# The coupling operator of the small Dirac component: limits and scaling

## Premises and notation

A particle of mass $m$ moves in a smooth, static potential energy $V(\mathbf r)$, with no vector potential. Let $\mathbf p=-i\hbar\nabla$ and $\Pi=\boldsymbol\sigma\cdot\mathbf p$, so that $\Pi^2=p^2$. With the energy $E$ measured from the rest energy, the Dirac equation for the large (upper) two-spinor $\varphi$ and the small (lower) two-spinor $\chi$ is

$$V\varphi+c\Pi\chi=E\varphi,\qquad c\Pi\varphi+(V-2mc^2)\chi=E\chi. \tag{1}$$

Positive-energy states are those with $E>-mc^2$. We assume that in the space they span each two-spinor $\varphi$ occurs with a unique $\chi$, so that $\chi=X\varphi$ defines a linear operator $X$. Operator identities are meant on states for which all products are defined, and expansions in $1/c$ or in $V$ are formal power series.

The quantum dot is the isotropic well $V=\tfrac12m\omega^2r^2$. For this unbounded potential $X$ is defined by its series in $1/c$. The oscillator length is $a=\sqrt{\hbar/m\omega}$ and the Compton length is $a_C=\hbar/mc$. Momentum, potential gradient and confinement are measured by

$$q=\frac{p}{mc},\qquad g=\frac{\hbar|\nabla V|}{m^2c^3},\qquad \lambda=\frac{\hbar\omega}{mc^2}=\frac{a_C^2}{a^2}.$$

We write $\gamma=\sqrt{1+q^2}$ and $E_p=\gamma mc^2=\sqrt{p^2c^2+m^2c^4}$.

The non-relativistic oscillator states have radial number $n$, orbital number $l$, shell number $N=2n+l$ and energy $\varepsilon\hbar\omega$, with $\varepsilon=N+\tfrac32$. The eigenvalue $s$ of $\boldsymbol\sigma\cdot\mathbf L/\hbar$ is $l$ for $j=l+\tfrac12$ and $-l-1$ for $j=l-\tfrac12$.

## Statements

**1. Riccati equation.** The operator $X$, common to all positive-energy states, obeys

$$2mc^2X=c\Pi-[X,V]-X\,c\Pi\,X. \tag{2}$$

The large components are eigenfunctions of $h=V+c\Pi X$ with the Dirac eigenvalues $E$.

**2. Non-relativistic expansion.** Equation (2) has a unique solution as a power series in $1/c$. It contains odd powers and begins

$$X=\frac{\Pi}{2mc}+\frac{[V,\Pi]}{4m^2c^3}-\frac{\Pi^3}{8m^3c^3}+O(c^{-5}),\qquad [V,\Pi]=i\hbar\,\boldsymbol\sigma\cdot\nabla V. \tag{3}$$

**3. Small and large momentum.** For $V=0$ the solution is

$$X_{\rm f}=\frac{c\Pi}{E_p+mc^2}=f(q)\,\frac{\Pi}{p},\qquad f=\frac{q}{1+\gamma}, \tag{4}$$

$$f=\frac q2-\frac{q^3}{8}+\frac{q^5}{16}-\dots\quad(q<1),\qquad f=1-\frac1q+\frac1{2q^2}-\dots\quad(q>1).$$

The crossover is $q=1$, the common boundary of convergence of the two series. There $f=\sqrt2-1$.

**4. Weak gradient at any momentum.** For a uniform gradient, split into parts perpendicular and parallel to $\mathbf p$, the correction to (4) of first order in $g$ is

$$\delta X=\frac{i\hbar}{2m^2c^3}\,\boldsymbol\sigma\cdot\left(G_\perp\nabla_\perp V+G_\parallel\nabla_\parallel V\right),\qquad G_\perp=\frac1{\gamma(\gamma+1)},\quad G_\parallel=\frac{G_\perp}{\gamma}. \tag{5}$$

| Factor | $q\ll1$ | $q\gg1$ |
|---|---|---|
| $G_\perp$ | $\tfrac12(1-\tfrac34q^2+\dots)$ | $q^{-2}(1-1/q+\dots)$ |
| $G_\parallel$ | $\tfrac12(1-\tfrac54q^2+\dots)$ | $q^{-3}(1-1/q+\dots)$ |

The norm of $\delta X$ is at most $g/4$. For $g\ll1$ it exceeds the free term below $q\simeq g/2$.

A bend near $q=1$ is common to the free amplitude $f$ of (4) and the gradient factors $G_\perp$ and $G_\parallel$ of (5), plotted against $q$ on logarithmic axes. Below it $f$ grows as $q/2$ and both $G$ factors stay close to $\tfrac12$, so the size of the correction hardly depends on the direction of the gradient. Above it $f$ saturates at 1, while $G_\perp$ and $G_\parallel$ separate and fall as $q^{-2}$ and $q^{-3}$.

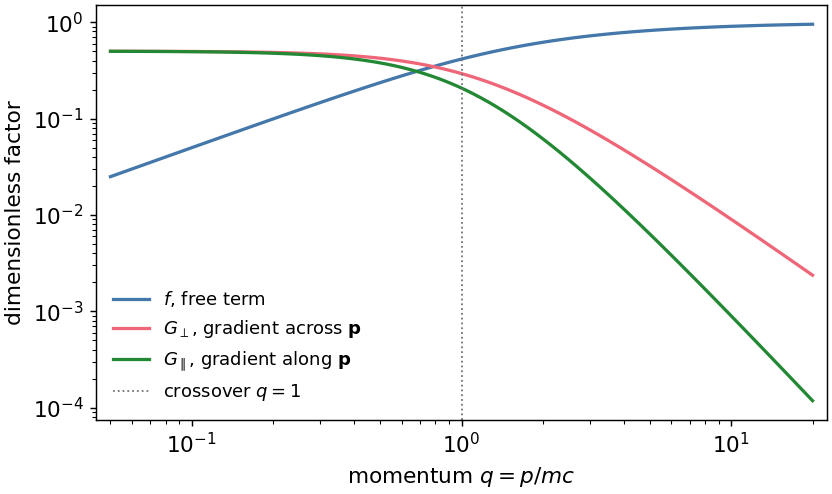

**5. Weak confinement.** Let the terms of (3) act on an oscillator state. The norms of the commutator term and of the cubic term, each divided by the norm of the leading term, are

$$\eta_V=\frac\lambda2,\qquad \eta_p=\frac\lambda8\sqrt{10\varepsilon^2-6l(l+1)+\tfrac{25}2}. \tag{6}$$

In every state $\eta_p/\eta_V\ge\sqrt{35}/4>1$. To leading order $\|\chi\|^2/\|\varphi\|^2=\lambda\varepsilon/4$, and the levels are

$$\frac{E}{\hbar\omega}=\varepsilon+\lambda\left[-\frac{3\varepsilon^2-l(l+1)+\tfrac34}{16}+\frac38+\frac s4\right]+O(\lambda^2). \tag{7}$$

The three terms in the bracket are the kinetic, Darwin and spin-orbit corrections. The level index has two crossovers,

$$\varepsilon_1=\sqrt{\frac{16}{3\lambda}+\frac74},\qquad \varepsilon_2=\frac1\lambda. \tag{8}$$

At $\varepsilon_1$ the first-order shift of an $l=0$ level equals $-\hbar\omega$. At $\varepsilon_2$ the root-mean-square momentum reaches the crossover $q=1$ of statement 3.

**6. Barrier and strong confinement.** For purely radial motion at $E=w\,mc^2\ge0$, a barrier separates the interior of the well from an outer region of negative-energy motion. Its action $S=\hbar^{-1}\int|p|\,dr$ is

$$S=\frac{J(w)}{\lambda},\qquad J(w)=\int_0^2\sqrt{\frac{u(1-u/2)}{u+w}}\;du, \tag{9}$$

$$J\simeq\frac43-\frac w2\left(\ln\frac{32}{w}-3\right)\quad(w\ll1),\qquad J\simeq\frac{\pi}{2\sqrt{2(1+w)}}\left[1+\frac{3}{32(1+w)^2}\right]\quad(w\gg1).$$

For $\lambda>8/3$, $2S<1$ at every $E\ge0$. For $\lambda\gg1$ the scales of length and energy are $a\lambda^{-1/6}$ and $mc^2\lambda^{2/3}$, and the mass term of (2) has relative order $\lambda^{-2/3}$.

## Proofs

### 1. Elimination of the energy

Inserting $\chi=X\varphi$ in (1) gives

$$E\varphi=(V+c\Pi X)\varphi,\qquad EX\varphi=\left[c\Pi+(V-2mc^2)X\right]\varphi.$$

The first relation is $h\varphi=E\varphi$. Apply $X$ to it and subtract the second; $E$ cancels, leaving

$$\left(XV+Xc\Pi X-c\Pi-VX+2mc^2X\right)\varphi=0.$$

These $\varphi$ span the two-spinors by assumption, so the bracket vanishes, which is (2).

### 2. Recursion

In (2) the left side carries the highest power of $c$, so each coefficient of a series in $1/c$ is fixed by the preceding ones. The equation is unchanged under $c\to-c$, $X\to-X$, so this unique series is odd. With $X=\sum_{k\ge0}X_kc^{-2k-1}$,

$$X_0=\frac{\Pi}{2m},\qquad 2mX_{k+1}=[V,X_k]-\sum_{\nu=0}^{k}X_\nu\Pi X_{k-\nu}.$$

The step $k=0$ gives (3), and the step $k=1$ gives

$$X_2=\frac{[V,[V,\Pi]]}{8m^3}-\frac{[V,\Pi^3]+\Pi^2[V,\Pi]+[V,\Pi]\Pi^2}{16m^4}+\frac{\Pi^5}{16m^5}.$$

The double commutator vanishes because $\boldsymbol\sigma\cdot\nabla V$ commutes with $V$.

### 3. Free particle

For $V=0$, momentum and helicity are conserved. Setting $X=f\Pi/p$ turns (2) into $qf^2+2f-q=0$, with roots $f=(-1\pm\gamma)/q$. They give $h=mc^2qf=-mc^2\pm E_p$, so the upper sign belongs to positive energy. Since $(\gamma-1)(\gamma+1)=q^2$, this root is (4).

The binomial series of $(\sqrt{1+q^2}-1)/q$ gives the small-$q$ form, and that of $\sqrt{1+q^{-2}}-1/q$ gives the large-$q$ form. The branch points $q=\pm i$ bound the convergence of both at $|q|=1$.

### 4. First order in the potential

Put $X=X_{\rm f}+\delta X$ in (2), keep terms linear in $V$, and use $c\Pi X_{\rm f}=E_p-mc^2$. The rest energy cancels:

$$E_p\,\delta X+\delta X\,E_p=[V,X_{\rm f}].$$

For a uniform gradient, $[V,X_{\rm f}]=i\hbar\nabla V\cdot\nabla_{\mathbf p}X_{\rm f}$ is a function of $\mathbf p$ and commutes with $E_p$. Hence $\delta X=i\hbar\nabla V\cdot\nabla_{\mathbf p}X_{\rm f}/2E_p$.

Differentiating $X_{\rm f}$ across $\mathbf p$ gives the factor $f/q=1/(\gamma+1)$, and along $\mathbf p$ the factor $f'=1/[\gamma(\gamma+1)]$, each times $1/mc$ and the corresponding Pauli matrix. This proves (5). The limits follow from $\gamma\simeq1+q^2/2$ and $\gamma\simeq q+1/2q$. Both $G$ factors are at most $\tfrac12$, which bounds the norm by $g/4$, and equating $g/4$ with $q/2$ locates the crossover.

### 5. The well at small $\lambda$

**Scaling.** The four constants $\hbar,m,c,\omega$ involve three dimensions and form one independent dimensionless group, $\lambda$. Set

$$\boldsymbol\rho=\mathbf r/a,\qquad P=a\Pi/\hbar,\qquad U=\rho^2/2,\qquad X=\sqrt\lambda\,Y.$$

Then $q^2=\lambda P^2$ and $g=\lambda^{3/2}\rho$, and (2) and (3) become

$$2Y=P-\lambda[Y,U]-\lambda YPY,\qquad Y=\frac P2+\lambda\left(\frac{i\,\boldsymbol\sigma\cdot\boldsymbol\rho}{4}-\frac{P^3}{8}\right)+O(\lambda^2).$$

**Moments.** At fixed $l$ the three-term recurrence of the Laguerre polynomials makes $\rho^2$ tridiagonal in $n$. Its diagonal element is $\varepsilon$, and the squared element between $n$ and $n+1$ is $b_n^2=(n+1)(n+l+\tfrac32)$, with $b_{-1}=0$. The diagonal elements of its powers are $\langle\rho^2\rangle=\varepsilon$ and

$$\langle\rho^4\rangle=\varepsilon^2+b_n^2+b_{n-1}^2=\tfrac12\left[3\varepsilon^2-l(l+1)+\tfrac34\right],$$

$$\langle\rho^6\rangle=\varepsilon^3+(3\varepsilon+2)b_n^2+(3\varepsilon-2)b_{n-1}^2=\tfrac12\varepsilon\left[5\varepsilon^2-3l(l+1)+\tfrac{25}4\right].$$

An oscillator state equals its Fourier transform up to a phase, so $\langle P^{2k}\rangle=\langle\rho^{2k}\rangle$.

**Sizes of the terms.** On a normalised state the three terms of $Y$ have norms $\sqrt\varepsilon/2$, $\lambda\sqrt\varepsilon/4$ and $\lambda\sqrt{\langle\rho^6\rangle}/8$. Their ratios are (6), and the first gives $\|\chi\|^2=\lambda\varepsilon/4$. Since $l\le N$, the radicand in (6) is at least $4N^2+24N+35$, which proves the bound on $\eta_p/\eta_V$. For $l=0$ and large $\varepsilon$,

$$\eta_p=\frac{\sqrt{10}}{8}\,\lambda\varepsilon\left(1+\frac{5}{8\varepsilon^2}+\dots\right).$$

The cubic term is thus governed by $\langle q^2\rangle=\lambda\varepsilon$, which equals 1 at $\varepsilon_2$, while $\eta_V$ is the same in all levels.

**Levels.** The operator $h$ is

$$\frac{h}{\hbar\omega}=U+PY=U+\frac{P^2}{2}+\lambda\left(\frac{P[U,P]}{4}-\frac{P^4}{8}\right)+O(\lambda^2).$$

The squared norm of the four-spinor is $\langle\varphi|1+X^\dagger X|\varphi\rangle$, so the normalised two-spinor is $T\varphi$, with $T=(1+X^\dagger X)^{1/2}=1+\lambda P^2/8+\dots$ Passing to $ThT^{-1}$ preserves the eigenvalues and adds $\lambda[P^2,U]/8$, so that

$$\frac{ThT^{-1}}{\hbar\omega}=U+\frac{P^2}{2}+\frac\lambda8\left([P,[U,P]]-P^4\right)+O(\lambda^2).$$

The identity $(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B)$ gives

$$[P,[U,P]]=[P,\,i\boldsymbol\sigma\cdot\boldsymbol\rho]=3+2\,\boldsymbol\sigma\cdot\mathbf L/\hbar.$$

The perturbation conserves $l$, $j$ and $m_j$, which label the states of a shell, so it is diagonal within each shell. Its expectation value is (7).

The ground level therefore shifts by $-3\lambda\hbar\omega/32$. For $l\ge1$ the level $j=l+\tfrac12$ lies above $j=l-\tfrac12$ by

$$\Delta_l=\tfrac14(2l+1)\,\lambda\hbar\omega. \tag{10}$$

For $l=0$ the bracket in (7) is $-\tfrac3{16}\varepsilon^2+\tfrac{21}{64}$, and equating it to $-1/\lambda$ gives $\varepsilon_1$. As $\lambda\to0$, $\lambda\varepsilon_1\simeq4\sqrt{\lambda/3}\to0$. The shift thus reaches a whole oscillator quantum while $\eta_p$ is still small.

### 6. The barrier and large $\lambda$

The local momentum obeys $c^2p^2=(E+mc^2-V)^2-m^2c^4$. It is imaginary for $E<V<E+2mc^2$. Farther out it is real again, with $E+mc^2-V<-mc^2$, which is the negative-energy branch. For $E=0$ the outer turning point is

$$r_{\rm out}=2c/\omega=2a/\sqrt\lambda.$$

With $u=(V-E)/mc^2$ one has $|p|=mc\sqrt{u(2-u)}$ and $dr=(c/\omega)\,du/\sqrt{2(u+w)}$, which gives (9).

At $w=0$ the integral is $4/3$. For small $w$,

$$-2J'(w)=\int_0^2\frac{\sqrt u\,\sqrt{1-u/2}}{(u+w)^{3/2}}\,du.$$

Write $\sqrt{1-u/2}$ as 1 plus a remainder. The 1 contributes $\ln(8/w)-2$ and the remainder $2\ln2-2$, up to terms that vanish with $w$. Integrating the sum $\ln(32/w)-4$ over $w$ gives the small-$w$ form. For large $w$, put $t=u-1$ and expand $(1+w+t)^{-1/2}$ in $t$. The weight $\sqrt{1-t^2}$ has zeroth moment $\pi/2$, second moment $\pi/8$ and no odd moments, which gives the large-$w$ form.

For $S\gg1$ the WKB transmission factor of the barrier is $e^{-2S}$. At a fixed level, $w\simeq\lambda\varepsilon$ and $2\lambda S\to8/3$ as $\lambda\to0$. The factor then vanishes faster than any power of $\lambda$, so leakage through the barrier contributes no term to the power series. The integrand of (9) decreases with $w$, so $2S\le8/(3\lambda)$, which is below 1 for $\lambda>8/3$.

For large $\lambda$, choose the length $a_\infty$ that balances $\hbar c/a_\infty$ against $m\omega^2a_\infty^2$. This gives $a_\infty=a\lambda^{-1/6}$, and both energies equal $mc^2\lambda^{2/3}$. With $P$ and $U$ scaled by $a_\infty$ in place of $a$, equation (2) reads

$$2\lambda^{-2/3}X=P-[X,U]-XPX.$$

The right side is free of parameters, and the mass term is a correction of order $\lambda^{-2/3}$. At energies $w\propto\lambda^{2/3}$ the large-$w$ form gives $S\propto\lambda^{-4/3}$. The lengths $a$, $a_\infty$ and $a_C$ coincide at $\lambda=1$, the crossover between the two scalings.

## Numbers for a quantum dot

Three models share an assumed quantum $\hbar\omega$ = 10 meV. Model A has the free-electron mass $m_e$ and the speed of light. Models B and C are two-band semiconductors defined by (1), with $m$ a band-edge mass, $2mc^2$ the gap $E_g$, and $c=\sqrt{E_g/2m}$ a band velocity. Model B has the assumed values $m/m_e$ = 0.05 and $E_g$ = 1 eV. Model C has the assumed values $m/m_e$ = 0.02 and $E_g$ = 0.2 eV. All entries are results of these models.

| Quantity | A | B | C |
|---|---|---|---|
| $c$ (m/s) | 3.00 × 10⁸ | 1.33 × 10⁶ | 9.38 × 10⁵ |
| $\lambda$ | 1.96 × 10⁻⁸ | 0.0200 | 0.100 |
| $a$ (nm) | 2.76 | 12.3 | 19.5 |
| $a_C$ (nm) | 3.86 × 10⁻⁴ | 1.75 | 6.17 |
| $r_{\rm out}$ (nm) | 3.95 × 10⁴ | 175 | 123 |
| $\eta_V$ | 9.78 × 10⁻⁹ | 0.0100 | 0.0500 |
| $\eta_p$, ground state | 1.45 × 10⁻⁸ | 0.0148 | 0.0740 |
| Small-component weight $3\lambda/8$, ground state | 7.34 × 10⁻⁹ | 0.00750 | 0.0375 |
| First-order ground shift (meV) | −1.83 × 10⁻⁸ | −0.0187 | −0.0938 |
| Splitting $\Delta_1$ (meV) | 1.47 × 10⁻⁷ | 0.150 | 0.750 |
| $\varepsilon_1$ | 1.65 × 10⁴ | 16.4 | 7.42 |
| $\varepsilon_2$ | 5.11 × 10⁷ | 50 | 10 |
| $2S$ at $E=0$ | 1.36 × 10⁸ | 133 | 26.7 |

All three dots lie on the weak-confinement side, $\lambda<1$, and in each $\varepsilon_1<\varepsilon_2$.

At fixed $\hbar\omega$, the parameter $\lambda=2\hbar\omega/E_g$ is set by the gap and is independent of the mass. By (10), $\Delta_1=3(\hbar\omega)^2/2E_g$, so the splitting in model B is 1.02 × 10⁶ times that in model A.

At fixed $m$ and $c$, both $\hbar\omega$ and $\lambda$ scale as $a^{-2}$. The leading amplitude of the small component then scales as $a^{-1}$, and the first-order shifts and splittings scale as $a^{-4}$. Model B reaches the crossover $\lambda=1$ when $a$ shrinks to 1.75 nm, where $\hbar\omega$ = 500 meV. Model C reaches it at 6.17 nm, where $\hbar\omega$ = 100 meV.